## The residual hydroxyl floor after irreversible pair condensation

Consider a hydroxylated oxide that is to serve as the non-growth surface in area-selective atomic layer deposition. It is heated so that neighbouring hydroxyl groups condense,

$$
\mathrm{M{-}OH}+\mathrm{HO{-}M}\;\longrightarrow\;\mathrm{M{-}O{-}M}+\mathrm{H_2O},
$$

where M is a metal atom. We seek the fraction $\theta$ of the original hydroxyls that survives, and the limit it sets on selectivity.

### Premises

1. **Lattice.** The hydroxyl sites form a Bethe lattice: an infinite connected graph without closed loops, in which each site is joined by links to $z$ neighbours, with $z\ge 2$ finite. The case $z=2$ is the infinite chain.
2. **Initial state.** At time $t=0$ every site carries one hydroxyl.
3. **Random pair reaction.** A link with hydroxyls at both ends reacts in an interval $dt$ with probability $k\,dt$, independently of other links, and both its sites become empty. The rate constant $k$ is the same for all links and does not depend on the state of the surrounding sites. It may vary in time through the temperature.
4. **Irreversibility.** The water is removed, and an empty site stays empty.
5. **No migration or single-site loss.** Neither hydroxyls nor their protons move between sites, and a hydroxyl leaves by no route other than the pair reaction.

Since all links share one rate constant, the thermal history enters through the reduced time

$$
\tau=\int_0^t k(t')\,dt'. \tag{1}
$$

### Rate equations for connected clusters

A hydroxyl is lost at a rate that depends on whether its neighbours are hydroxylated. The equation for one site therefore involves pairs, the equation for a pair involves triples, and so on. To treat all orders together, let $C$ be a connected cluster of $n$ sites. Let $P_C(\tau)$ be the probability that all its sites are hydroxylated, whatever the state of the remaining sites.

Two kinds of link touch $C$. A connected graph of $n$ sites without loops has $n-1$ internal links. These use $2(n-1)$ of the $zn$ link ends belonging to the cluster, so the number of links leading out of it is

$$
b_n=zn-2(n-1)=(z-2)n+2. \tag{2}
$$

Each outgoing link ends on a different outside site, because two links to the same site would close a loop. Adding one such site $j$ gives a connected cluster of $n+1$ sites, written $C+j$.

The fully hydroxylated state of $C$ can be destroyed in two ways. Each internal link reacts at unit rate in $\tau$, which gives a loss $(n-1)P_C$. An outgoing link reacts at unit rate provided that its outer site $j$ is hydroxylated too, which gives a loss $P_{C+j}$. By premises 4 and 5 there is no gain term. Hence

$$
\frac{dP_C}{d\tau}=-(n-1)P_C-\sum_{j=1}^{b_n}P_{C+j},\qquad P_C(0)=1, \tag{3}
$$

where the initial condition is premise 2.

### Solution of the hierarchy

The coefficients in Eq. (3) depend on the size of the cluster and not on its shape. We therefore try a solution $P_C=P_n$ with one factor $e^{-\tau}$ for each internal link and one unknown factor $g(\tau)$ for each outgoing link:

$$
P_n=e^{-(n-1)\tau}\,g^{\,b_n},\qquad g(0)=1. \tag{4}
$$

Differentiation gives

$$
\frac{dP_n}{d\tau}=-(n-1)P_n+\frac{b_n}{g}\frac{dg}{d\tau}\,P_n .
$$

Since $b_{n+1}-b_n=z-2$, the next member of the family is $P_{n+1}=e^{-\tau}g^{z-2}P_n$, and the right side of Eq. (3) becomes

$$
-(n-1)P_n-b_n\,e^{-\tau}g^{z-2}P_n .
$$

On equating the two expressions, the terms in $n-1$ cancel and the factor $b_nP_n$ divides out. What remains is independent of $n$:

$$
\frac{dg}{d\tau}=-e^{-\tau}g^{\,z-1}. \tag{5}
$$

A single function thus satisfies the equations for all clusters. Introduce $u=1-e^{-\tau}$, for which $du=e^{-\tau}d\tau$. Separation of variables turns Eq. (5) into

$$
\int_g^1 x^{1-z}\,dx=u .
$$

For $z>2$ the integral is $(g^{2-z}-1)/(z-2)$, and for $z=2$ it is $-\ln g$. Solving for $g$,

$$
g=\begin{cases}\left[1+(z-2)u\right]^{-1/(z-2)}, & z>2,\\[4pt] e^{-u}, & z=2.\end{cases} \tag{6}
$$

In both cases $0<g\le1$, so every $P_n$ lies between 0 and 1.

### Uniqueness

To identify the trial solution with the actual probabilities, we must show that Eq. (3) has no second solution with values between 0 and 1. Let $D_C$ be the difference of two such solutions. It obeys the same linear equation, with $D_C(0)=0$ and $|D_C|\le1$. The integrating factor $e^{(n-1)\tau}$ gives

$$
D_C(\tau)=-\int_0^\tau e^{-(n-1)(\tau-s)}\sum_{j=1}^{b_n}D_{C+j}(s)\,ds .
$$

Apply this relation $m$ times in succession. Bounding each exponential, and the magnitude of the last difference, by 1 leaves

$$
|D_C(\tau)|\le b_n b_{n+1}\cdots b_{n+m-1}\,\frac{\tau^m}{m!}.
$$

The ratio of successive bounds is $b_{n+m}\tau/(m+1)$, which tends to $(z-2)\tau$ as $m\to\infty$. The bounds therefore tend to zero, and $D_C$ vanishes, whenever $(z-2)\tau<1$. For the chain this covers all $\tau$. For $z>2$ the argument can be restarted at $\tau=1/[2(z-2)]$, where all differences are still zero, and repeated in equal steps up to any finite $\tau$. Equations (4) and (6) are thus the cluster probabilities of the model.

### The floor

A single site has $b_1=z$, so the surviving fraction is $\theta=P_1=g^z$:

$$
\theta(\tau)=\begin{cases}\left[1+(z-2)(1-e^{-\tau})\right]^{-z/(z-2)}, & z>2,\\[4pt] \exp\left[-2(1-e^{-\tau})\right], & z=2.\end{cases} \tag{7}
$$

By Eq. (3), $d\theta/d\tau=-zP_2$, where

$$
P_2=e^{-\tau}g^{\,2z-2} \tag{8}
$$

is the probability that both ends of a given link are hydroxylated. Since $P_2>0$, the coverage decreases at every finite $\tau$. As $\tau\to\infty$, however, $u$ tends to 1 and the coverage tends to a positive limit:

$$
\boxed{\;\theta_\infty=(z-1)^{-z/(z-2)}\quad(z>2),\qquad \theta_\infty=e^{-2}\quad(z=2).\;} \tag{9}
$$

The chain value is also the limit of the first expression when $z$ is treated as continuous, because $\ln(z-1)/(z-2)\to1$ as $z\to2$.

The survivors are isolated. The probability that a site is hydroxylated and has at least one hydroxylated neighbour is at most $zP_2$, and this tends to zero by Eq. (8). Each remaining hydroxyl has lost all its possible partners to other pairs.

The floor results from the random order of the reactions. The lattice itself can be paired off completely: pair one site with a neighbour, then work outward, pairing each still unpaired site with one of its outward neighbours. Under premise 3 the links do not react in such a coordinated way, and premises 4 and 5 prevent a stranded hydroxyl from gaining a new partner.

Equation (9) gives the following values.

| $z$ | $\theta_\infty$ |
|---|---|
| 2 | 0.135 |
| 3 | 0.125 |
| 4 | 0.111 |
| 5 | 0.0992 |
| 6 | 0.0894 |

The decrease continues for all larger $z$. With $w=z-1>1$,

$$
\frac{d\ln\theta_\infty}{dz}=-\frac{w-1/w-2\ln w}{(w-1)^2}.
$$

The numerator vanishes at $w=1$ and has the derivative $(1-1/w)^2>0$, so it is positive for $w>1$. At large $z$, the product $z\theta_\infty=[z/(z-1)]\,(z-1)^{-2/(z-2)}$ tends to 1, so the floor falls as $1/z$ and is positive for every finite coordination.

### Approach to the floor

For $z>2$, dividing Eq. (7) by Eq. (9) gives

$$
\frac{\theta}{\theta_\infty}=\left[1-\frac{z-2}{z-1}\,e^{-\tau}\right]^{-z/(z-2)} .
$$

Setting this ratio equal to $1+\varepsilon$, with $0<\varepsilon<1/\theta_\infty-1$, yields the reduced time needed to come within a relative margin $\varepsilon$ of the floor:

$$
\tau_\varepsilon=-\ln\left\{\frac{z-1}{z-2}\left[1-(1+\varepsilon)^{-(z-2)/z}\right]\right\}. \tag{10}
$$

At constant temperature the corresponding time is $t_\varepsilon=\tau_\varepsilon/k$. The rate constant sets this time but is absent from Eq. (9). Under premises 1–5, therefore, no temperature programme takes the coverage below $\theta_\infty$: pair removal alone cannot empty the non-growth surface.

### Consequence for selectivity

Let $\sigma_0$ be the areal density of sites on the non-growth surface, and $\sigma_G$ the hydroxyl density on the growth surface when deposition starts. We add one premise about the precursor.

6. **First exposure.** Each hydroxyl on either surface binds one precursor molecule with the same probability $p>0$, and no other site binds any.

The mean uptakes per unit area are then $\Gamma_G=p\sigma_G$ on the growth surface and $\Gamma_N=p\sigma_0\theta$ on the non-growth surface. Define the selectivity of the first exposure as

$$
S=\frac{\Gamma_G-\Gamma_N}{\Gamma_G+\Gamma_N}=\frac{1-r\theta}{1+r\theta},\qquad r=\frac{\sigma_0}{\sigma_G}.
$$

Because $dS/d\theta=-2r/(1+r\theta)^2$ is negative, the floor on $\theta$ is a ceiling on $S$:

$$
S\le S_{\max}=\frac{1-r\theta_\infty}{1+r\theta_\infty}<1. \tag{11}
$$

A target $S_*>S_{\max}$ requires $r\theta\le(1-S_*)/(1+S_*)$. Suppose that a further treatment removes or blocks a fraction $f$ of the isolated hydroxyls, leaving an active fraction $(1-f)\theta_\infty$. The target is met when

$$
f\ge f_*=1-\frac{1-S_*}{(1+S_*)\,r\theta_\infty}. \tag{12}
$$

### Numerical illustration: a model of hydroxylated HfO₂

Represent hydroxylated HfO₂ by a Bethe lattice with an assumed coordination $z$ = 5 and an assumed site density $\sigma_0$ = 8 nm⁻². Take $k=\nu\exp(-E_a/k_BT)$, where $k_B$ is Boltzmann's constant and $T$ the temperature, with an assumed prefactor $\nu$ = 1.0 × 10¹³ s⁻¹ and an assumed barrier $E_a$ = 1.8 eV. The results below belong to this model.

Equation (9) gives $\theta_\infty=4^{-5/3}$ = 0.0992. Complete condensation releases $\sigma_0(1-\theta_\infty)/2$ = 3.60 water molecules per nm² and leaves $\sigma_0\theta_\infty$ = 0.794 isolated hydroxyls per nm². A square non-growth region of side 10 nm retains on average 79.4 of them.

For a margin $\varepsilon$ = 0.01, Eq. (10) gives $\tau_\varepsilon$ = 4.84. At 600 K the rate constant is 0.00760 s⁻¹, and the margin is reached after 637 s. At 700 K the time shortens to 4.40 s, while the floor is unchanged.

The surviving fraction $\theta$ of Eq. (7) is plotted against the heating time at these two temperatures, for $z$ = 5 and the same $\nu$ and $E_a$, with the times $t_\varepsilon$ marked. On the logarithmic time axis, raising the temperature shifts the curve to shorter times by the ratio of the rate constants, a factor of 145, without changing its shape. Both curves level off at the same floor, $\theta_\infty$ = 0.0992.

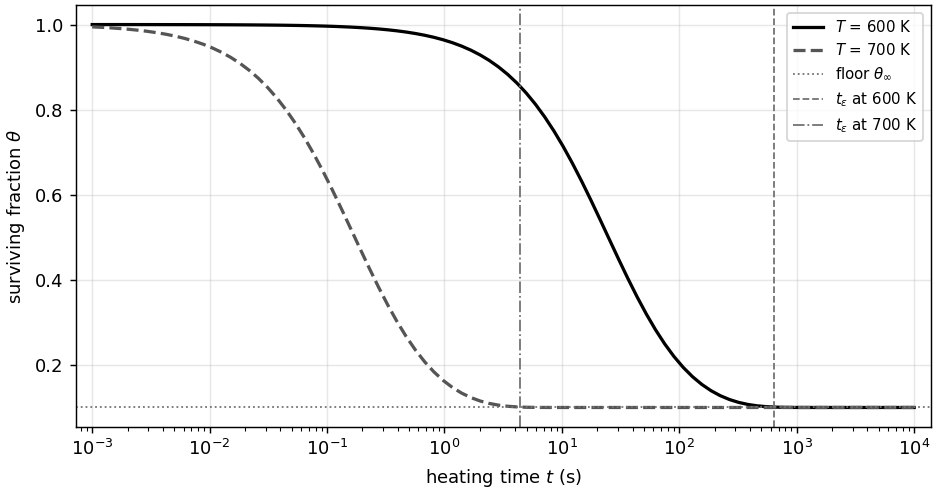

For a growth surface with an assumed hydroxyl density $\sigma_G$ = 8 nm⁻², Eq. (11) limits the selectivity of the first exposure to $S_{\max}$ = 0.819. To reach $S_*$ = 0.99, Eq. (12) requires a further treatment that removes or blocks at least 94.9% of the hydroxyls left by pair condensation.